Smoothing of patterned dopant emission by the gas boundary layer

1. Model and result

Consider a wafer whose doped regions emit dopant into the gas of an epitaxial reactor. The quantity sought is the dopant concentration in the gas at the wafer surface, which is the supply for autodoping, and in particular how much of the emission pattern survives in it.

The wafer is the plane z = 0 and has unlimited lateral extent. A stagnant gas layer fills 0 < z < d. The dopant is dilute, travels as one gas species with a constant diffusivity Dg, and does not react in the gas. Its concentration c counts dopant atoms per unit volume. Fick's law and conservation of atoms give

∂c/∂t = Dg ∇²c.   (1)

The emission flux, in atoms per unit area and time, is counted positive into the gas. It is constant in time and varies along one lateral direction x:

F(x) = F₀ + Fq cos(qx),   q = 2π/λ.   (2)

Here λ is the period, F₀ is the mean flux and Fq is the ripple amplitude, that is, half the peak-to-valley difference. We take 0 < Fq ≤ F₀, so that the emission is nowhere negative.

The wafer takes no dopant back, a premise that Section 4 turns into a quantitative condition. The gas at the top of the layer is kept clean. The boundary conditions are therefore

−Dg ∂c/∂z = F(x) at z = 0,   c = 0 at z = d.   (3)

We shall show that the steady concentration at the wafer is c(x, 0) = c₀ + cq cos(qx), with

c₀ = F₀ d/Dg,   cq = Fq tanh(qd)/(Dg q).   (4)

The ripple produced per unit flux, cq/Fq, divided by the uniform response c₀/F₀, is the smoothing factor

S(qd) = (cq/Fq)/(c₀/F₀) = tanh(qd)/(qd).   (5)

Equivalently, the relative ripple of the gas, cq/c₀, is S times the relative ripple of the emission, Fq/F₀. A value of S near 1 means that the gas copies the pattern, and a value near 0 means that the gas washes it out.

2. First derivation: the steady concentration field

This route solves for the concentration throughout the layer by separation of variables. In the steady state, with no dependence on the second lateral coordinate, equation (1) becomes Laplace's equation:

∂²c/∂x² + ∂²c/∂z² = 0.   (6)

The emission consists of a constant and a cosine, so we try

c(x, z) = u(z) + v(z) cos(qx).

The functions 1 and cos(qx) are linearly independent. Equations (6) and (3) therefore split into two problems, in which a prime denotes d/dz:

u″ = 0,   −Dg u′(0) = F₀,   u(d) = 0,

v″ = q²v,   −Dg v′(0) = Fq,   v(d) = 0.

The first makes u a straight line of slope −F₀/Dg that reaches zero at the top:

u(z) = F₀ (d − z)/Dg.

The general solution of the second can be written in terms of the distance from the top:

v(z) = A sinh[q(d − z)] + B cosh[q(d − z)].

The condition v(d) = 0 gives B = 0. The slope at the wafer is then v′(0) = −Aq cosh(qd), and the flux condition gives

A = Fq/[Dg q cosh(qd)].

The complete field is

c(x, z) = F₀ (d − z)/Dg + Fq sinh[q(d − z)] cos(qx)/[Dg q cosh(qd)].   (7)

It remains to show that the trial form has missed no other solution of period λ. Let w be the difference of two such solutions. It obeys Laplace's equation, vanishes at the top and has zero normal derivative at the wafer. Green's first identity, applied to a rectangle one period wide and d high, gives

∬ |∇w|² dx dz = ∮ w (∂w/∂n) dl,

where ∂/∂n is the outward normal derivative and dl is the element of length along the boundary. The top contributes nothing because w = 0 there, and the wafer contributes nothing because ∂w/∂n = 0 there. The two sides cancel by periodicity. Hence ∇w = 0, so w is a constant, and its value at the top makes that constant zero. The solution (7) is unique among fields of period λ.

Setting z = 0 in (7) gives c₀ = F₀ d/Dg and cq = Fq tanh(qd)/(Dg q), which is (4). Dividing the two responses gives (5).

3. Second derivation: adding up random walks

This route follows individual dopant atoms in time and adds the contributions of all atoms emitted in the past. It uses no result of Section 2.

Each atom performs a Brownian motion, independently of the others. Call the time since its emission its age t. In unbounded gas its displacements along the coordinate axes are independent, and each displacement s has the Gaussian probability density

g(s, t) = exp[−s²/(4Dg t)]/√(4πDg t),   (8)

with variance 2Dg t. The wafer reflects an atom that returns to it, and the top of the layer removes an atom that reaches it. Both rules involve the height and not the lateral position. The lateral motion is thus independent of the vertical motion and of survival, and the two can be treated separately.

Step 1: lateral spreading. Atoms found at x at age t started at x − s, with s distributed according to (8). Expand cos[q(x − s)] by the addition theorem. The part containing sin(qs) integrates to zero because g is even in s. The Fourier transform of the Gaussian gives the remaining part:

∫ g(s, t) cos[q(x − s)] ds = exp(−Dg q²t) cos(qx),   (9)

where s runs over the whole real line. A group of atoms of age t thus carries the emitted ripple multiplied by exp(−Dg q²t). The uniform part of the emission is unchanged, since g integrates to 1.

Step 2: vertical motion. Let p(z, t) dz be the probability that an atom of age t is still in the layer and lies between z and z + dz. With the reflecting wafer and no top, the Gaussian is folded onto z ≥ 0 and p is twice g(z, t). Removal at the top is included by adding image sources of alternating sign at the heights 2n·d, where n runs over all integers:

p(z, t) = 2 Σₙ (−1)ⁿ g(z − 2n·d, t).   (10)

Every term spreads as a free Gaussian, and the sum meets the three conditions that define the walk. It is even in z, so no probability flows through the wafer. It vanishes at z = d, because the terms n and 1 − n are equally far from the top and have opposite signs. As t tends to zero it leaves unit probability at the wafer, because all the other sources lie outside the layer. At z = 0 it becomes

p(0, t) = (πDg t)^(−1/2) Σₙ (−1)ⁿ exp[−n²d²/(Dg t)].   (11)

Step 3: the sum over ages. Let the emission start in clean gas and run for a time T. The number of atoms emitted per unit area in an interval dt is F dt. Multiplying by the lateral and vertical factors and integrating over ages from 0 to T gives

c(x, 0) = ∫ p(0, t) [F₀ + Fq exp(−Dg q²t) cos(qx)] dt.

As T grows without bound this gives c₀ = F₀ R(0) and cq = Fq R(q), with the response function

R(q) = ∫₀^∞ p(0, t) exp(−Dg q²t) dt.   (12)

Step 4: the integral. Take q > 0, insert (11) into (12), and substitute t = y²/(Dg q²). Apart from its sign (−1)ⁿ, term n becomes

[2/(√π Dg q)] K(b),   K(b) = ∫₀^∞ exp(−y² − b²/y²) dy,   b = |n|qd.

For b > 0, differentiation under the integral sign gives

dK/db = −2 ∫₀^∞ (b/y²) exp(−y² − b²/y²) dy.

The change of variable y → b/y turns this last integral back into K, so dK/db = −2·K(b). Since K is continuous at b = 0 and K(0) = √π/2, we find K(b) = (√π/2) exp(−2b). Term n therefore contributes (−1)ⁿ exp(−2|n|qd)/(Dg q). The magnitudes of these contributions have a finite sum, which justifies integrating term by term.

Step 5: the series. Put r = exp(−2qd). The terms n and −n are equal, and the geometric series gives

Dg q R(q) = 1 + 2(−r + r² − r³ + …) = 1 − 2r/(1 + r) = (1 − r)/(1 + r) = tanh(qd).   (13)

Because p is a probability density and is not negative, the monotone convergence theorem allows q to tend to zero inside (12). This gives R(0) = d/Dg. Equations (4) and (5) follow once more.

This route also gives S a physical meaning. The function p(0, t)/R(0) is the age distribution of the atoms present at the wafer under uniform emission. Writing ⟨…⟩ for an average over it, (12) says

S = ⟨exp(−Dg q²t)⟩.   (14)

Each factor in the average lies between 0 and 1 and falls as q rises, so S does the same. For small qd, (5) has the expansion S = 1 − (qd)²/3 + …. Comparing its q² term with that of (14) gives the mean age and the mean square lateral displacement:

⟨t⟩ = d²/(3Dg),   ⟨s²⟩ = 2Dg⟨t⟩ = 2d²/3.   (15)

A larger diffusivity spreads the atoms faster but removes them sooner in the same proportion. This is why Dg drops out of S and the height of the layer sets the smoothing length.

4. What each route assumes

Both routes assume a flat, laterally unlimited wafer, a layer of uniform height without gas flow, one dilute species with constant diffusivity, and no reactions in the gas. Both take the emission as prescribed, constant in time and unaffected by the gas concentration. Both use a clean top and zero uptake. The Gaussian (8) is the point-source solution of (1), so the routes describe the same physics. Their agreement checks the mathematics and leaves these shared premises as premises.

The first route assumes that Fick's law holds right up to both boundaries, that a steady state has been reached, and that the field has the period of the emission. It needs no description of individual atoms. It supplies the concentration at every height and proves that the periodic solution is unique.

The second route assumes independent walkers whose free displacements are Gaussian at every age, however short. It needs the reflection and removal rules to be the same at every lateral position, since otherwise the lateral and vertical factors would not separate. It also assumes an initially clean layer. It does not assume a steady state or a periodic field: both emerge from the sum over ages.

The first route can be extended to measure the premise of zero uptake. Let the wafer take up a flux k c(x, 0), with a uniform uptake velocity k. The condition at the wafer becomes

−Dg ∂c/∂z = F(x) − kc.

The form v = A sinh[q(d − z)] still holds, now with A = Fq/[Dg q cosh(qd) + k sinh(qd)]. The straight line becomes u = F₀ (d − z)/(Dg + kd). With β = kd/Dg, and S still given by (5), the values at the wafer are

c₀ = (F₀ d/Dg)/(1 + β),   cq = (Fq d/Dg) S/(1 + βS).

The smoothing factor with uptake is therefore

Sk = S (1 + β)/(1 + βS).   (16)

Its relative change, Sk/S − 1 = β(1 − S)/(1 + βS), lies between 0 and β. The relative decreases of c₀ and cq are also smaller than β. Uptake is thus negligible when kd/Dg ≪ 1. Since the uptake flux is proportional to c(x, 0), its relative ripple is Sk Fq/F₀, which links the gas pattern to the autodoping pattern.

5. An antimony test pattern

Take an Sb test pattern of period λ = 1 mm under a layer of height d = 1 mm. Then qd = 6.28 and

S = 0.159.

For a fully modulated sinusoidal emission, Fq = F₀, the flux swings between zero and twice its mean. The gas concentration at the wafer swings between 0.841 and 1.16 times its mean. Above a line that emits nothing, the gas still holds 84.1 % of the mean concentration. These ratios depend on the geometry and contain no property of antimony.

For absolute values, take a model Sb-bearing species with an assumed diffusivity Dg = 5 cm²/s and an assumed mean emission F₀ = 1.0 × 10¹² atoms/(cm² s). The model gives c₀ = 2.00 × 10¹⁰ cm⁻³ and cq = 3.18 × 10⁹ cm⁻³. By (15), the mean age is 0.667 ms and the root mean square lateral displacement is 0.816 mm. An assumed uptake velocity k = 0.5 cm/s gives β = 0.010, and (16) raises the model's smoothing factor by 0.84 %.

At the same layer height, other periods give:

λ = 0.1 mm:   qd = 62.8,   S = 0.0159
λ = 3 mm:   qd = 2.09,   S = 0.463
λ = 10 mm:   qd = 0.628,   S = 0.886
λ = 30 mm:   qd = 0.209,   S = 0.986

Solving S = 1/2 gives qd = 1.92. Sinusoidal patterns with a period shorter than 3.28 times the layer height therefore lose more than half of their relative ripple.

By (13), tanh(qd) falls short of 1 by 2r/(1 + r), which is 7.0 × 10⁻⁶ for the test pattern. To that relative accuracy cq = Fq/(Dg q) and S = λ/(2πd). Doubling the layer height then leaves the absolute ripple practically unchanged while doubling c₀. The thicker layer halves the relative ripple by raising the background.

Replacing tanh(qd) by 1 turns (5) into the short-period limit S = λ/(2πd), and the figure compares the two as functions of the period, for d = 1 mm and zero uptake. At the Sb test pattern, λ = 1 mm, the curves coincide, and they are still close at λ = 3.28 mm, where S = 1/2. At longer periods the limit fails: the full result levels off toward 1, and the gas copies the pattern.

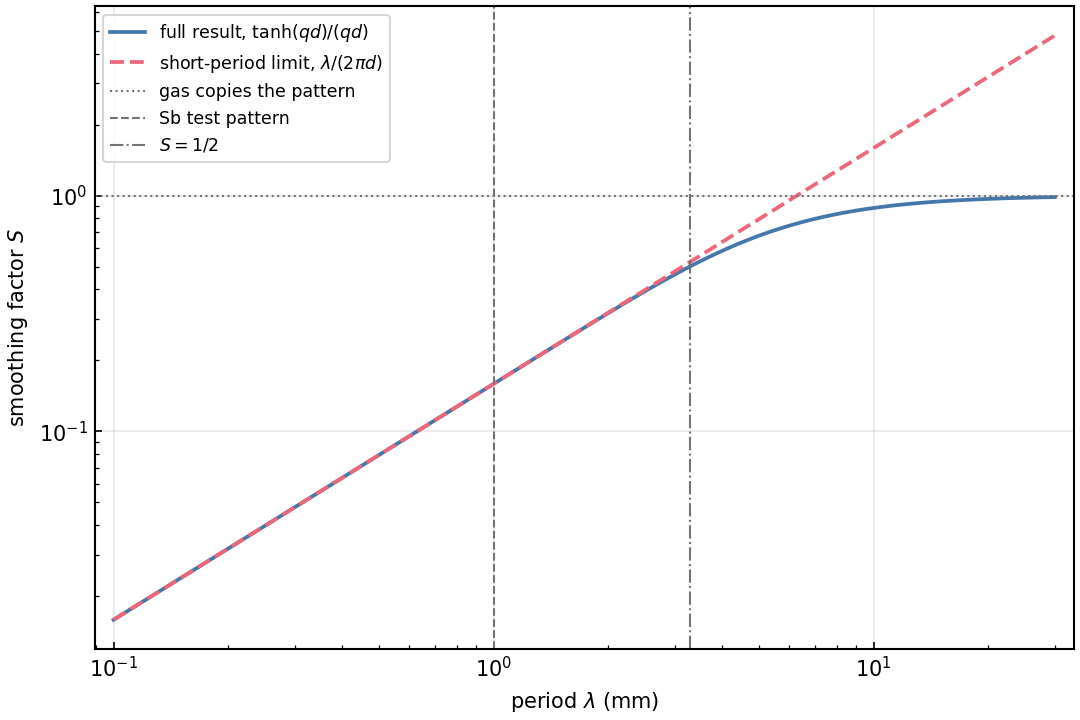

Finally, let the pattern consist of stripes and gaps of equal width, with twice the mean emission F₀ on the stripes and none in the gaps. With x = 0 at the centre of a stripe and j running over the non-negative integers, its Fourier series is

F(x) = F₀ {1 + (4/π) Σⱼ (−1)ʲ cos[(2j + 1)qx]/(2j + 1)}.

The problem is linear, so each harmonic is reduced by its own smoothing factor. Every cosine equals +1 at the centre of a stripe and −1 at the centre of a gap. With zero uptake, the concentrations at those two places are

c/c₀ = 1 ± (4/π) Σⱼ (−1)ʲ S((2j + 1)qd)/(2j + 1).   (17)

For the Sb test geometry, (17) gives 1.19 at the centre of a stripe and 0.814 at the centre of a gap. The gas over the middle of a gap thus carries 68.7 % of the Sb concentration over the middle of an emitting stripe.